Appendix. Second-order deformation potentials and the choice of finite-strain measure

1. Conventions

A homogeneous deformation maps the material point X to FX, with det F > 0. Its stretch is U = (FᵀF)^½. Three strain measures are used:

  linear strain        ε = U − 1
  Lagrangian strain    η = (FᵀF − 1)/2 = ε + ε²/2
  logarithmic strain   L = ln U

The logarithmic volume change is x = ln(V/V₀) = ln det F = tr L. Off-diagonal entries are tensor components, so the engineering shear is twice ε_xy. Pressure is positive in compression.

The crystal is silicon, with cubic point group O_h. E denotes the strain-induced change in energy of an isolated Γ₁ level, measured from another isolated level at the zone centre that is also nondegenerate apart from spin. The atoms inside the cell are relaxed at each strain, and E is taken to be a smooth function of U. All results hold to second order in strain.

For a symmetric tensor m define

  T(m) = tr m
  D(m) = Σᵢ (mᵢᵢ − T/3)²
  S(m) = m_xy² + m_yz² + m_zx²

Under the cubic group the six components of m split into three different irreducible sets: the trace, two traceless diagonal combinations and three shears. Each set supplies one quadratic invariant, and different sets cannot be combined into another. A Γ₁ level therefore has one first-order constant, a, and three second-order constants, a₂, g_E and g_T:

  E = a x + a₂x²/2 + g_E D(L) + g_T S(L).

2. An attempt that is wrong

The following argument is wrong, and so is its answer.

Silicon is given the shear F = 1 + ε, where ε_xy = ε_yx = s, 0 < s < 1, and all other components of ε vanish. The relative volume change is tr ε. Here tr ε = 0, so the volume is unchanged and x = 0. The terms in a and a₂ drop out, D vanishes and S = s². Hence

  E = g_T s²   (wrong).

3. The symptom

The same argument can be run with the Lagrangian strain of the same deformation. From FᵀF one finds η_xx = η_yy = s²/2 and η_xy = s, so tr η = s². Reading this trace as the volume change gives, to second order,

  E = (g_T + a)s²   (also wrong).

One deformation of one crystal has received two energies, which differ by a s². The choice of strain measure is bookkeeping and cannot change E, so for a ≠ 0 at least one of the answers is false. The determinant shows that both are:

  V/V₀ = det F = 1 − s².

The volume has decreased, whereas the first version keeps it fixed and the second makes it grow.

4. The faulty line

The faulty line is "The relative volume change is tr ε." The trace is the first-order part of the volume change. In a pure shear this part vanishes, and the volume change begins at order s². Multiplied by the first-order constant a, it contributes to E at the same order as g_T s².

5. The mended derivation

Expanding the logarithm of U in each measure gives

  L = ε − ε²/2 + … = η − η² + …

Taking the trace,

  x = T(m) + λ tr m²,

with λ = 0 for m = L, λ = −1/2 for m = ε and λ = −1 for m = η. The measures differ from one another at second order, so D and S may be evaluated in any of them. Splitting the square as

  tr m² = T²/3 + D + 2S

and inserting x into E gives

  E = aT + (a₂ + 2λa/3)T²/2 + (g_E + λa)D + (g_T + 2λa)S.

The second-order constants therefore depend on the measure:

  measure   factor of T²/2   factor of D    factor of S
  L         a₂               g_E            g_T
  ε         a₂ − a/3         g_E − a/2      g_T − a
  η         a₂ − 2a/3        g_E − a        g_T − 2a

For the shear of section 2, the row for ε gives at once

  E = (g_T − a)s².

The row for η gives a s² from the trace and (g_T − 2a)s² from the shear, which is the same sum. The symptom has gone.

A simple shear F_xy = γ, with unit diagonal, provides a second check. Its determinant is 1, while tr η = γ²/2. To second order tr η² is also γ²/2, so x = tr η − tr η² vanishes as it must.

6. Isotropic strain and pressure

For isotropic strain, D = S = 0. Writing ε and η for the equal diagonal elements, T = 3ε or T = 3η, and the table gives

  E = 3aε + (9a₂ − 3a)ε²/2
  E = 3aη + (9a₂/2 − 3a)η².

Inserting a value of η into the polynomial meant for ε produces the error 3a(η − ε) = 3aε²/2 to second order.

Under hydrostatic pressure P, let the bulk modulus be B + B′P, where B is its value at P = 0. Then dx = −dP/(B + B′P), and integration from P = 0 gives

  x = −(1/B′) ln(1 + B′P/B) = −P/B + B′P²/(2B²) + …

  E = −aP/B + (aB′ + a₂)P²/(2B²).

The P² coefficient thus contains the first-order constant a as well as a₂. It refers to no strain measure, provided that a₂ is the constant defined with x.

7. Size of the error in silicon at several percent strain

The level is a model with assumed constants a = −10 eV, a₂ = 20 eV and g_T = 4 eV. The energies below belong to this model. They are in meV.

  s         wrong, from tr ε           wrong, from tr η               mended
  0.02      1.60                       −2.40                          5.60
  0.04      6.40                       −9.60                          22.4
  0.06      14.4                       −21.6                          50.4

The attempt of section 2 misses the mended value by a s², which is −16.0 meV at s = 0.04. It returns the fraction g_T/(g_T − a) = 0.286 of the mended shift at every s in the table. The version with tr η misses by twice as much and has the wrong sign.

Taking the volume change of the shear from det F instead of from a trace turns both wrong energies into (g_T − a)s². The figure shows the three second-order results against s for the model level, with a = −10 eV and g_T = 4 eV held fixed. The version with tr ε rises too slowly, the version with tr η falls below zero, and at each s the three curves are equally spaced.

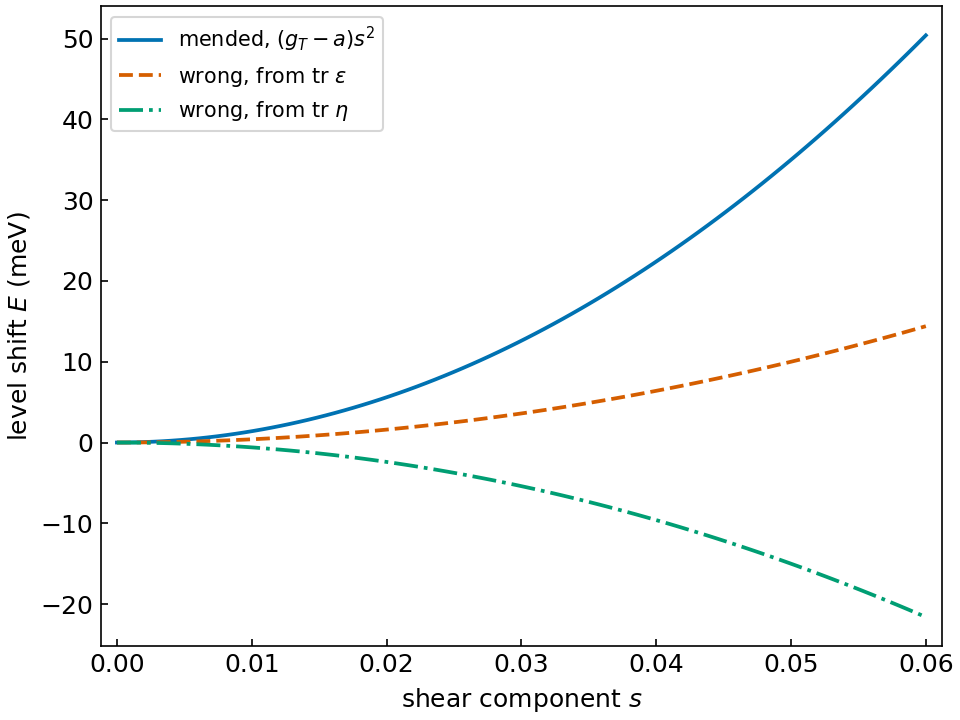

The missed volume change can be expressed as a pressure. The compiled elastic constants C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (listed by Oses 2018) give B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa. With an assumed B′ = 4, the volume ratio 1 − s² at s = 0.04 is that produced by

  P = (B/B′)[(1 − s²)^(−B′) − 1] = 0.157 GPa.

Setting tr ε = 0 equal to the volume change therefore leaves out the level shift that this pressure would cause. For the model level the linear pressure coefficient −a/B is 102 meV/GPa, and the P² coefficient is −1.04 meV/GPa².

For isotropic strain with ε = 0.04, inserting η into the polynomial for ε gives an error of −24.0 meV in the same model. Second-order constants must therefore be quoted together with their strain measure, and the volume must be taken from det F.